# The unrelaxed MP2 density from the Hylleraas functional

A one-electron perturbation changes an energy, to first order, by a linear combination of its matrix elements, and the coefficients of that combination define a one-particle density matrix. We derive these coefficients for second-order Møller–Plesset theory (MP2) with the orbitals held fixed. The second-order energy is first written as the minimum of a functional of the double-excitation amplitudes, so that the amplitudes need not be differentiated.

## 1. Premises and conventions

Atomic units are used, with energies in hartree ($E_\mathrm{h}$) and lengths in bohr ($a_0$). There are four premises.

**Orbitals.** The $N$ electrons are described in a finite set of real, orthonormal spin orbitals $\phi_p$. The indices $i,j,k,l$ label orbitals occupied in a reference determinant $\Phi_0$, the indices $a,b,c,d$ label virtual orbitals, and $p,q,r,s$ label either kind. Sums are unrestricted. The operators $\hat p^\dagger$ and $\hat p$ create and annihilate an electron in $\phi_p$, with $\hat p\,\hat q^\dagger+\hat q^\dagger\hat p=\delta_{pq}$.

**Hamiltonian.** The Hamiltonian is

$$
\hat H=\sum_{pq}h_{pq}\,\hat p^\dagger\hat q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,\hat p^\dagger\hat q^\dagger\hat s\,\hat r , \tag{1}
$$

where $h$ is real and symmetric, $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and $\langle pq|rs\rangle$ is the integral of $\phi_p(1)\phi_q(2)\,r_{12}^{-1}\,\phi_r(1)\phi_s(2)$. We abbreviate $g_{ij}^{ab}=\langle ij\|ab\rangle=\langle ab\|ij\rangle$. This array is antisymmetric in $i,j$ and in $a,b$.

**Reference.** The determinant $\Phi_0$ satisfies the Hartree–Fock condition, which makes the occupied–virtual block of the Fock matrix vanish:

$$
f_{pq}=h_{pq}+\sum_k\langle pk\|qk\rangle ,\qquad f_{ia}=0 . \tag{2}
$$

The occupied–occupied (oo) and virtual–virtual (vv) blocks need not be diagonal. Their eigenvalues are the orbital energies $\varepsilon_i$ and $\varepsilon_a$, and orbitals that diagonalise them are called canonical.

**Gap.** The lowest virtual level lies above the highest occupied level:

$$
\Delta=\min_a\varepsilon_a-\max_i\varepsilon_i>0 . \tag{3}
$$

No condition is placed on the spacings within the occupied set or within the virtual set. Either set may contain degenerate levels.

## 2. The second-order energy as a minimum

The Møller–Plesset partition is

$$
\hat H=\hat F+\hat V,\qquad \hat F=\sum_{ij}f_{ij}\,\hat i^\dagger\hat j+\sum_{ab}f_{ab}\,\hat a^\dagger\hat b . \tag{4}
$$

Since $\hat b\,\Phi_0=0$ and $\hat i^\dagger\hat j\,\Phi_0=\delta_{ij}\Phi_0$, the reference is an eigenfunction of $\hat F$ with eigenvalue $E_0=\sum_i f_{ii}$. With $E_1=\langle\Phi_0|\hat V|\Phi_0\rangle$, the sum $E_0+E_1=\langle\Phi_0|\hat H|\Phi_0\rangle$ is the Hartree–Fock energy.

Write $\hat A=\hat F-E_0$. This operator moves electrons within the occupied set or within the virtual set, so it conserves the excitation level. In canonical orbitals it is diagonal in the basis of determinants, and by (3) its eigenvalue on an $n$-fold excited determinant is at least $n\Delta$. It is therefore positive definite and invertible on each excited level.

In intermediate normalisation, $\langle\Phi_0|\psi_1\rangle=0$, Rayleigh–Schrödinger perturbation theory gives

$$
\hat A\,\psi_1=-(\hat V-E_1)\Phi_0,\qquad E_2=\langle\Phi_0|\hat V|\psi_1\rangle . \tag{5}
$$

The Slater–Condon rules determine the right side of the first equation. Its component along $\Phi_0$ vanishes by the definition of $E_1$. Its components along the single excitations are $-f_{ai}=0$. A two-electron operator does not connect $\Phi_0$ with triple or higher excitations. What remains are the components along the double excitations $\Phi_{ij}^{ab}=\hat a^\dagger\hat b^\dagger\hat j\,\hat i\,\Phi_0$, for which $\langle\Phi_{ij}^{ab}|\hat V|\Phi_0\rangle=g_{ij}^{ab}$. Because $\hat A$ conserves the excitation level and is invertible, $\psi_1$ lies in the space of double excitations.

A general real function in that space is

$$
\chi=\frac14\sum_{ijab}t_{ij}^{ab}\,\Phi_{ij}^{ab},\qquad t_{ij}^{ab}=-t_{ji}^{ab}=-t_{ij}^{ba}. \tag{6}
$$

Each distinct determinant occurs four times in the sum, so $t_{ij}^{ab}$ with $i<j$ and $a<b$ is its coefficient. The **Hylleraas functional** is

$$
J[\chi]=2\langle\chi|\hat V|\Phi_0\rangle+\langle\chi|\hat A|\chi\rangle . \tag{7}
$$

To locate its minimum, put $\chi=\psi_1+\xi$, with $\xi$ a combination of double excitations, and expand:

$$
J[\psi_1+\xi]=J[\psi_1]+2\langle\xi|\hat V\Phi_0+\hat A\psi_1\rangle+\langle\xi|\hat A|\xi\rangle .
$$

By (5), $\hat V\Phi_0+\hat A\psi_1=E_1\Phi_0$, which is orthogonal to $\xi$, so the linear term vanishes. Projecting (5) on $\psi_1$ gives $\langle\psi_1|\hat A|\psi_1\rangle=-E_2$, and hence $J[\psi_1]=2E_2-E_2=E_2$. It follows that

$$
J[\psi_1+\xi]=E_2+\langle\xi|\hat A|\xi\rangle\ \ge\ E_2+2\Delta\langle\xi|\xi\rangle . \tag{8}
$$

The functional has a unique minimum, at $\chi=\psi_1$, and its value there is the second-order energy.

## 3. The functional in terms of amplitudes

Orthonormality of the distinct determinants gives the squared norm $S$ of $\chi$ and the linear term of (7):

$$
S=\langle\chi|\chi\rangle=\frac14\sum_{ijab}\bigl(t_{ij}^{ab}\bigr)^2,\qquad 2\langle\chi|\hat V|\Phi_0\rangle=\frac12\sum_{ijab}t_{ij}^{ab}g_{ij}^{ab}.
$$

The quadratic term requires $\langle\chi|\hat p^\dagger\hat q|\chi\rangle$ in the vv and oo blocks. Each can be reduced to an overlap of two states.

**Virtual block.** We have $\langle\chi|\hat a^\dagger\hat b|\chi\rangle=\langle\hat a\chi|\hat b\chi\rangle$. Anticommuting the annihilator to the right, where it destroys $\Phi_0$, gives

$$
\hat b\;\hat c^\dagger\hat d^\dagger\hat j\,\hat i\,\Phi_0=\bigl(\delta_{bc}\,\hat d^\dagger-\delta_{bd}\,\hat c^\dagger\bigr)\hat j\,\hat i\,\Phi_0 .
$$

When this is inserted in (6), the antisymmetry of the amplitudes makes the two terms equal, so

$$
\hat b\,\chi=\frac12\sum_{ijc}t_{ij}^{bc}\;\hat c^\dagger\hat j\,\hat i\,\Phi_0 .
$$

The overlap of $\hat c^\dagger\hat j\,\hat i\,\Phi_0$ with $\hat d^\dagger\hat l\,\hat k\,\Phi_0$ is $\delta_{cd}(\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk})$. Its two terms again contribute equally, turning the prefactor $\tfrac14$ into $\tfrac12$:

$$
\langle\chi|\hat a^\dagger\hat b|\chi\rangle=P_{ab},\qquad P_{ab}=\frac12\sum_{ijc}t_{ij}^{ac}\,t_{ij}^{bc}. \tag{9}
$$

**Occupied block.** Here it is the creator that destroys the reference, $\hat i^\dagger\Phi_0=0$. We therefore use $\hat i^\dagger\hat j=\delta_{ij}-\hat j\,\hat i^\dagger$ to write

$$
\langle\chi|\hat i^\dagger\hat j|\chi\rangle=\delta_{ij}S-\langle\hat j^\dagger\chi|\hat i^\dagger\chi\rangle .
$$

The operator $\hat i^\dagger$ passes the pair $\hat a^\dagger\hat b^\dagger$ without a change of sign, and $\hat i^\dagger\,\hat l\,\hat k\,\Phi_0=(\delta_{il}\hat k-\delta_{ik}\hat l)\Phi_0$. Combining the two terms by antisymmetry,

$$
\hat i^\dagger\chi=-\frac12\sum_{kab}t_{ik}^{ab}\;\hat a^\dagger\hat b^\dagger\hat k\,\Phi_0 .
$$

The overlap of $\hat a^\dagger\hat b^\dagger\hat k\,\Phi_0$ with $\hat c^\dagger\hat d^\dagger\hat l\,\Phi_0$ is $\delta_{kl}(\delta_{ac}\delta_{bd}-\delta_{ad}\delta_{bc})$, and so

$$
\langle\chi|\hat i^\dagger\hat j|\chi\rangle=\delta_{ij}S+P_{ij},\qquad P_{ij}=-\frac12\sum_{kab}t_{ik}^{ab}\,t_{jk}^{ab}. \tag{10}
$$

Both matrices defined in (9) and (10) are real and symmetric. We denote them by $P_{\mathrm{vv}}$ and $P_{\mathrm{oo}}$.

In $\langle\chi|\hat F-E_0|\chi\rangle$ the term $\delta_{ij}S$ contributes $S\sum_if_{ii}=SE_0$, which cancels the contribution of $-E_0$. The functional becomes

$$
J=\frac12\sum_{ijab}t_{ij}^{ab}g_{ij}^{ab}+\sum_{ij}P_{ij}f_{ij}+\sum_{ab}P_{ab}f_{ab}. \tag{11}
$$

This holds for arbitrary amplitudes and for non-canonical orbitals. At fixed amplitudes it is linear in the integrals $g$ and in the Fock matrix $f$.

## 4. The stationary amplitudes

Let the amplitudes change by an antisymmetric array $\delta t$. Since $f$ is symmetric, the two factors of $t$ in (9) give equal contributions, and after relabelling

$$
\delta\sum_{ab}P_{ab}f_{ab}=\sum_{ijab}\delta t_{ij}^{ab}\sum_cf_{ac}\,t_{ij}^{cb}.
$$

In the same way (10) gives

$$
\delta\sum_{ij}P_{ij}f_{ij}=-\sum_{ijab}\delta t_{ij}^{ab}\sum_kf_{ik}\,t_{kj}^{ab}.
$$

The coefficient of an antisymmetric array may be replaced by its antisymmetric part. Doing so in $a,b$ for the first expression and in $i,j$ for the second, we obtain $\delta J=\tfrac12\sum_{ijab}\delta t_{ij}^{ab}\,R_{ij}^{ab}$, where

$$
R_{ij}^{ab}=g_{ij}^{ab}+\sum_c\bigl(f_{ac}t_{ij}^{cb}+f_{bc}t_{ij}^{ac}\bigr)-\sum_k\bigl(f_{ik}t_{kj}^{ab}+f_{jk}t_{ik}^{ab}\bigr). \tag{12}
$$

The residual $R$ is itself antisymmetric in both pairs, so $J$ is stationary if and only if $R_{ij}^{ab}=0$. In canonical orbitals these linear equations decouple:

$$
t_{ij}^{ab}=-\frac{g_{ij}^{ab}}{D_{ij}^{ab}},\qquad D_{ij}^{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j\ge2\Delta . \tag{13}
$$

The second of equations (5) then gives

$$
E_2=\frac14\sum_{ijab}t_{ij}^{ab}g_{ij}^{ab}=-\frac14\sum_{ijab}\frac{\bigl(g_{ij}^{ab}\bigr)^2}{D_{ij}^{ab}} . \tag{14}
$$

At the minimum, the first term of (11) thus equals $2E_2$, and the two Fock terms together equal $-E_2$. From here on $t$, $P$ and $S$ are evaluated at the minimum, so that $S=\langle\psi_1|\psi_1\rangle$.

## 5. Differentiation and the unrelaxed density

Suppose that $g$ and the oo and vv blocks of $f$ depend smoothly on a parameter $\lambda$. Eigenvalues of a symmetric matrix are continuous in its elements, so (3) persists in a neighbourhood of $\lambda=0$. The linear system $R=0$ stays invertible there, and its solution $t(\lambda)$ is differentiable, whether or not levels cross within either block.

Apply the chain rule to $E_2(\lambda)=J\bigl(t(\lambda),g(\lambda),f(\lambda)\bigr)$. The amplitudes contribute $\tfrac12\sum R_{ij}^{ab}\,dt_{ij}^{ab}/d\lambda$, which is zero because $R=0$. By the linearity of (11) in $g$ and $f$, the rest is

$$
\frac{dE_2}{d\lambda}=\frac12\sum_{ijab}t_{ij}^{ab}\frac{dg_{ij}^{ab}}{d\lambda}+\sum_{ij}P_{ij}\frac{df_{ij}}{d\lambda}+\sum_{ab}P_{ab}\frac{df_{ab}}{d\lambda}. \tag{15}
$$

Now add to the Hamiltonian a one-electron operator $\lambda\hat W=\lambda\sum_{pq}w_{pq}\,\hat p^\dagger\hat q$, with $w$ real and symmetric. The **unrelaxed** derivative is defined by keeping the orbitals at their $\lambda=0$ form. The two-electron integrals are then constant, and the definition of the Fock matrix in (2) gives $f(\lambda)=f+\lambda w$. Three contributions to the energy have to be examined.

1. The reference energy $\langle\Phi_0|\hat H+\lambda\hat W|\Phi_0\rangle$ has the slope $\sum_iw_{ii}$.

2. The oo and vv blocks of $\lambda w$ enter $\hat F$ through (4). By (15), the double-excitation energy has the slope $\sum_{ij}P_{ij}w_{ij}+\sum_{ab}P_{ab}w_{ab}$.

3. The block $\lambda w_{ia}$ belongs to $\hat V$ and puts single excitations on the right side of (5). Since $\hat A$ does not connect single with double excitations, these add a separate term to the second-order energy. In canonical orbitals it is $-\lambda^2\sum_{ia}w_{ia}^2/(\varepsilon_a-\varepsilon_i)+O(\lambda^3)$, and its slope at $\lambda=0$ is zero.

For the MP2 energy $E_{\mathrm{MP2}}=E_0+E_1+E_2$ we therefore have

$$
\boxed{\;\frac{dE_{\mathrm{MP2}}}{d\lambda}\bigg|_{\lambda=0}=\sum_{pq}\rho_{pq}w_{pq},\qquad \rho_{ij}=\delta_{ij}+P_{ij},\quad \rho_{ab}=P_{ab},\quad \rho_{ia}=\rho_{ai}=0\;} \tag{16}
$$

with $P_{ab}$ and $P_{ij}$ given by (9) and (10). Because $w$ is an arbitrary symmetric matrix, (16) fixes the symmetric matrix $\rho$ uniquely. It is the **unrelaxed MP2 density**, and one set of amplitudes supplies it for every $\hat W$.

If the orbitals are instead reoptimised at each $\lambda$, equation (15) still holds, but the derivatives of $g$ and $f$ acquire terms from the mixing of occupied with virtual orbitals. These are the orbital-relaxation terms that the definition of $\rho$ leaves out. When $w_{ia}=0$, the original orbitals satisfy the Hartree–Fock condition at every $\lambda$, and (16) is then the full derivative along that Hartree–Fock solution.

## 6. Traces and bounds

Setting $b=a$ in (9) and $j=i$ in (10) and summing gives, in each case, the sum of all squared amplitudes. Comparison with the expression for $S$ in Section 3 yields

$$
\boxed{\;\operatorname{Tr}P_{\mathrm{vv}}=-\operatorname{Tr}P_{\mathrm{oo}}=\frac12\sum_{ijab}\bigl(t_{ij}^{ab}\bigr)^2=2\langle\psi_1|\psi_1\rangle\;} \tag{17}
$$

The factor 2 counts electrons: every determinant in $\psi_1$ has two electrons in virtual orbitals and two holes in occupied ones. The two traces cancel, so $\operatorname{Tr}\rho=N$.

The sum (14) provides an independent check. Raising all virtual levels by $\lambda$ increases every denominator by $2\lambda$ and leaves $g$ unchanged. The slope of (14) is then $\tfrac12\sum(g_{ij}^{ab}/D_{ij}^{ab})^2=2S$, which is the value $\operatorname{Tr}P_{\mathrm{vv}}$ required by (16).

The eigenvalues of the two blocks can be bounded as well. Take a real unit vector $e_a$ in the virtual space and define $\hat e=\sum_ae_a\hat a$. By (9),

$$
\sum_{ab}e_aP_{ab}e_b=\|\hat e\,\psi_1\|^2 .
$$

The relation $\hat e^\dagger\hat e+\hat e\,\hat e^\dagger=1$ gives $\|\hat e\psi_1\|^2+\|\hat e^\dagger\psi_1\|^2=S$, so the quadratic form lies between $0$ and $S$. For a unit vector in the occupied space, (10) gives $\sum_{ij}e_iP_{ij}e_j=-\|\hat e^\dagger\psi_1\|^2$, which lies between $-S$ and $0$. As inequalities for the eigenvalues,

$$
0\le P_{\mathrm{vv}}\le S,\qquad -S\le P_{\mathrm{oo}}\le0 . \tag{18}
$$

Correlation thus removes population from the occupied space and adds it to the virtual space. The condition $S\le1$ is sufficient for all eigenvalues of $\rho$ to lie between 0 and 1.

No element of a real symmetric matrix exceeds in magnitude the largest absolute value of its eigenvalues. Combining (18) with $D_{ij}^{ab}\ge2\Delta$, we find for both blocks

$$
|P_{pq}|\le S\le\frac{1}{16\Delta^2}\sum_{ijab}\bigl(g_{ij}^{ab}\bigr)^2 . \tag{19}
$$

## 7. Absence of singularities within the blocks

Mix the occupied orbitals among themselves by one orthogonal matrix and the virtual orbitals by another. The arrays $f$ and $g$ transform with one factor of the appropriate matrix for each index. If $t$ is transformed in the same way, $J$ keeps its value, because each index in (11) is summed over a pair of factors. Hence the minimum $E_2$ is invariant, and $P_{\mathrm{oo}}$ and $P_{\mathrm{vv}}$ transform like the corresponding blocks of $f$.

The sum of squared integrals in (19) is invariant too, so that bound holds in any such basis. It contains the gap $\Delta$ and no spacing within either set. The density therefore stays finite when two occupied levels, or two virtual levels, coincide.

Differences such as $\varepsilon_a-\varepsilon_b$ do arise as denominators if one differentiates the canonical sum (14), because the orbitals must then be kept canonical as $\lambda$ changes. We now show that they cancel. Choose two virtual orbitals with $\varepsilon_a\ne\varepsilon_b$, and let $w_{ab}=w_{ba}=1$ with all other elements zero. To first order the orbital energies are unchanged, and the eigenvectors of $f+\lambda w$ are

$$
\phi_a+\theta\,\phi_b,\qquad \phi_b-\theta\,\phi_a,\qquad \theta=\frac{\lambda}{\varepsilon_a-\varepsilon_b}.
$$

With the denominators fixed, (14) changes by $\tfrac12\sum t\,\delta g$. Rotation of the first virtual index gives $\delta g_{ij}^{ac}=\theta g_{ij}^{bc}$ and $\delta g_{ij}^{bc}=-\theta g_{ij}^{ac}$. Rotation of the second contributes equally to the energy, by antisymmetry. Therefore

$$
\frac{dE_2}{d\lambda}=\frac{X_{ab}-X_{ba}}{\varepsilon_a-\varepsilon_b},\qquad X_{ab}=\sum_{ijc}t_{ij}^{ac}\,g_{ij}^{bc}. \tag{20}
$$

Substitute $g=-Dt$ from (13), and note that $D_{ij}^{ac}-D_{ij}^{bc}=\varepsilon_a-\varepsilon_b$ for all $i,j,c$:

$$
X_{ab}-X_{ba}=\sum_{ijc}t_{ij}^{ac}t_{ij}^{bc}\bigl(D_{ij}^{ac}-D_{ij}^{bc}\bigr)=2(\varepsilon_a-\varepsilon_b)P_{ab}. \tag{21}
$$

The numerator of (20) contains its denominator as a factor. The quotient is $2P_{ab}=P_{ab}w_{ab}+P_{ba}w_{ba}$, in agreement with (16).

For two occupied orbitals the same steps give the quotient $(X_{ij}-X_{ji})/(\varepsilon_i-\varepsilon_j)$, with $X_{ij}=\sum_{kab}t_{ik}^{ab}g_{jk}^{ab}$. Occupied energies enter $D$ with a minus sign, so $D_{ik}^{ab}-D_{jk}^{ab}=-(\varepsilon_i-\varepsilon_j)$. This sign is the one in (10), and

$$
X_{ij}-X_{ji}=2(\varepsilon_i-\varepsilon_j)P_{ij}. \tag{22}
$$

At a degeneracy the canonical quotients take the form $0/0$. Equations (21) and (22) show that this singularity is removable, and (9) and (10) give the limiting values directly.

## 8. Illustration: the 2s–2p near degeneracy in a model of Be

### The model

We represent the valence shell of beryllium by two electrons in the orbitals $2s$, $2p_x$, $2p_y$ and $2p_z$. In this section $s$ denotes the $2s$ spatial orbital, and $m,m'$ run over the three real $2p$ orbitals. The nucleus and the $1s$ core are absorbed into a diagonal one-electron matrix with elements $h_s$ and $h_p$. All four orbitals are given the normalised radial function

$$
u(r)=\sqrt{\tfrac43\zeta^5}\;r\,e^{-\zeta r}.
$$

The model has two assumed parameters: the exponent, $\zeta$ = 1.0 $a_0^{-1}$, and the splitting $\eta=h_p-h_s$ = 0.15 $E_\mathrm{h}$. All numbers below are results of this model.

Let $r_<$ and $r_>$ be the smaller and larger of the two electron radii, $\vartheta$ the angle between the position vectors, and $L_k$ the Legendre polynomials. The multipole expansion $r_{12}^{-1}=\sum_k r_<^k\,r_>^{-k-1}L_k(\cos\vartheta)$ leads to the radial integrals

$$
I_k=\int_0^\infty\!\!\int_0^\infty u(r_1)^2u(r_2)^2\,\frac{r_<^k}{r_>^{k+1}}\,r_1^2r_2^2\,dr_1\,dr_2 .
$$

Put $r_<=\kappa r_>$, integrate over $r_>$, and then substitute $v=\kappa/(1+\kappa)$:

$$
I_k=280\,\zeta\int_0^1\frac{\kappa^{4+k}\,d\kappa}{(1+\kappa)^9}=280\,\zeta\int_0^{1/2}v^{4+k}(1-v)^{3-k}\,dv .
$$

The three integrals that we need are

$$
I_0=\frac{93}{256}\,\zeta,\qquad I_1=\frac{185}{768}\,\zeta,\qquad I_2=\frac{45}{256}\,\zeta .
$$

The charge distribution $s^2$ is isotropic and selects $k=0$. The product of $s$ with a $2p$ orbital selects $k=1$, with an angular factor $\tfrac13$ from the addition theorem of spherical harmonics. Thus

$$
\langle ss|ss\rangle=\langle sm|sm\rangle=I_0,\qquad \langle ss|mm'\rangle=\langle sm|m's\rangle=\gamma\,\delta_{mm'},\qquad \gamma=\tfrac13I_1 .
$$

The reference is $2s^2$. Parity makes $f_{sm}$ vanish, so the Hartree–Fock condition holds. Equation (2) gives $\varepsilon_s=h_s+I_0$ and the threefold degenerate level $\varepsilon_p=h_p+2I_0-\gamma$, so that

$$
\Delta=\eta+I_0-\gamma . \tag{23}
$$

With $I_0$ = 0.3633 $E_\mathrm{h}$ and $\gamma$ = 0.0803 $E_\mathrm{h}$, the gap is $\Delta$ = 0.4330 $E_\mathrm{h}$, and premise (3) is met.

### Amplitudes and density

With spin functions $\alpha$ and $\beta$, there are three distinct nonzero amplitudes, one for each excitation $(s\alpha,s\beta)\to(m\alpha,m\beta)$. By (13) they share the value $\tau=-\gamma/(2\Delta)$, and

$$
S=3\tau^2,\qquad E_2=3\gamma\tau=-\frac{3\gamma^2}{2\Delta}. \tag{24}
$$

In (9), a given virtual spin orbital has one partner $c$, and the occupied pair occurs in two orders. In (10), a given occupied spin orbital has one partner $k$, and each of the three virtual pairs occurs in two orders. Different spin orbitals have different partners, so the off-diagonal elements vanish:

$$
P_{ab}=\tau^2\delta_{ab},\qquad P_{ij}=-3\tau^2\delta_{ij}. \tag{25}
$$

There are six virtual and two occupied spin orbitals. The traces are therefore $+6\tau^2$ and $-6\tau^2$, as (17) requires.

Numerically, $\tau$ = −0.0927 and $S$ = 0.0258. Each $2p$ spin orbital has the occupation 0.00860, and each $2s$ spin orbital has the occupation 0.9742. The total $2p$ population is $n_{2p}=\operatorname{Tr}P_{\mathrm{vv}}$ = 0.0516.

Two perturbations with $w_{ia}=0$ test this density against the energy. The first is a change of $h_p$, for which $\hat W$ is the number operator of the $2p$ shell. Differentiating (24) with the help of (23),

$$
\frac{dE_2}{d\eta}=\frac{3\gamma^2}{2\Delta^2}=6\tau^2=\operatorname{Tr}P_{\mathrm{vv}} .
$$

The second couples $2p_x$ with $2p_y$, with $w_{xy}=w_{yx}=1$ for both spins. These orbitals are degenerate, so the quotient (20) is undefined. The perturbed canonical orbitals are $(2p_x\pm2p_y)/\sqrt2$, with energies $\varepsilon_p\pm\lambda$. They are again real $2p$ orbitals and have the same integral $\gamma$, so for $|\lambda|<\Delta$

$$
E_2(\lambda)=-\frac{\gamma^2}{2}\left(\frac1{\Delta+\lambda}+\frac1{\Delta-\lambda}+\frac1\Delta\right).
$$

This function is smooth and even in $\lambda$. Its slope at $\lambda=0$ is zero, as predicted by the vanishing off-diagonal elements in (25).

### Comparison with diagonalisation of the model

The orbital space contains two ${}^1S$ configurations, the reference and

$$
\Phi_p=\frac1{\sqrt3}\sum_m\Phi_{s\alpha\,s\beta}^{m\alpha\,m\beta}.
$$

Their coupling is $\sqrt3\gamma$. The angular factor of $\Phi_p$ is $\sqrt3\cos\vartheta/(4\pi)$, so $\cos\vartheta$ is distributed on $[-1,1]$ with the weight $\tfrac32\cos^2\vartheta$. The averages of $L_0$ and $L_2$ with this weight are $1$ and $\tfrac25$, and those of the other Legendre polynomials vanish. The electron repulsion in $\Phi_p$ is therefore $I_0+\tfrac25I_2$, against $I_0$ in the reference. Measured from the Hartree–Fock energy, the Hamiltonian matrix is

$$
\begin{pmatrix}0&\sqrt3\gamma\\ \sqrt3\gamma&\Omega\end{pmatrix},\qquad \Omega=2\eta+\tfrac25I_2 .
$$

Its lower eigenvalue is the correlation energy $E_c$ of the model, and the Hellmann–Feynman theorem gives the corresponding $2p$ population:

$$
E_c=\frac{\Omega-\sqrt{\Omega^2+12\gamma^2}}{2},\qquad \frac{dE_c}{d\eta}=1-\frac{\Omega}{\sqrt{\Omega^2+12\gamma^2}} . \tag{26}
$$

| Quantity | MP2 | Diagonalisation |
|---|---|---|
| Correlation energy ($E_\mathrm{h}$) | −0.0223 | −0.0464 |
| $2p$ population | 0.0516 | 0.2004 |
| $2s$ population | 1.9484 | 1.7996 |

In this model MP2 gives 48% of the correlation energy and 26% of the $2p$ population. To lowest order in the coupling, the two expressions in (26) are $-3\gamma^2/\Omega$ and $6\gamma^2/\Omega^2$, which are the MP2 results with $\Omega$ in place of $2\Delta$. The two configurations are separated by $\Omega$ = 0.370 $E_\mathrm{h}$, whereas the MP2 denominator has the larger value $2\Delta$ = 0.866 $E_\mathrm{h}$, because the Fock gap (23) contains the repulsion term $I_0-\gamma$. The $2s$–$2p$ splitting thus enters the unrelaxed density through the Fock gap, in $\operatorname{Tr}P_{\mathrm{vv}}=3\gamma^2/(2\Delta^2)$, and the threefold degeneracy within the $2p$ shell produces no singularity.

The MP2 population lies below that from diagonalisation, and the two draw closer as the levels separate, when $n_{2p}$ is plotted against the splitting $\eta$ at fixed $\zeta$ = 1.0 $a_0^{-1}$. At $\eta=0$ the population from (26) reaches 0.75, whereas the MP2 value rises only to 0.12, because the Fock gap there is still $I_0-\gamma$ = 0.283 $E_\mathrm{h}$.

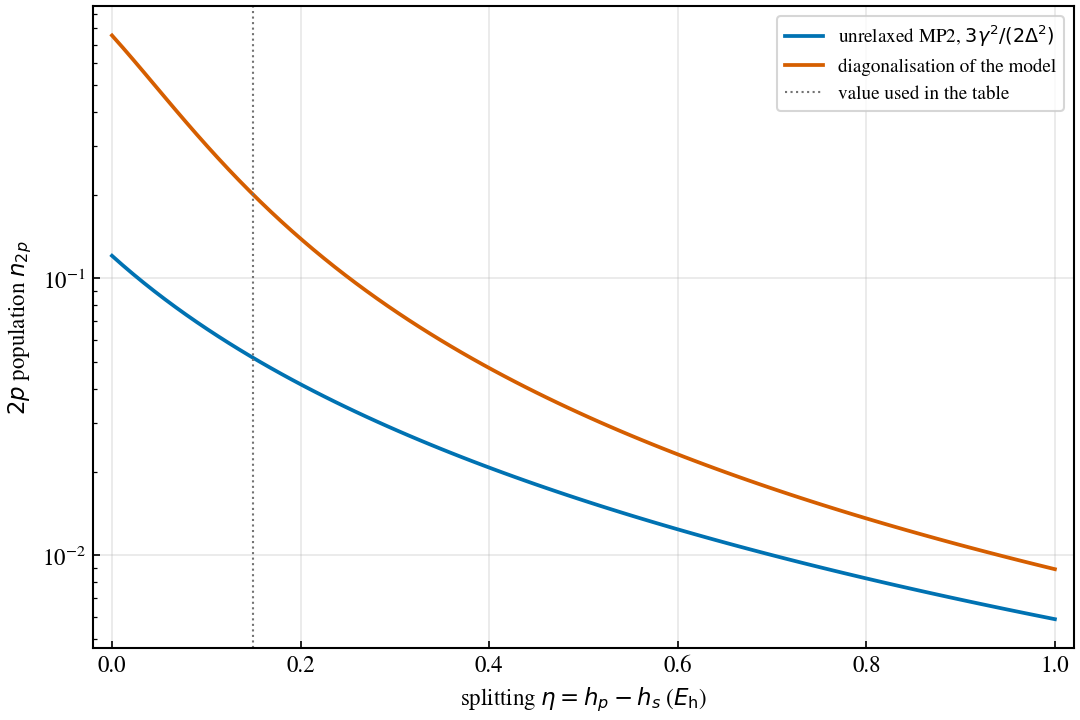

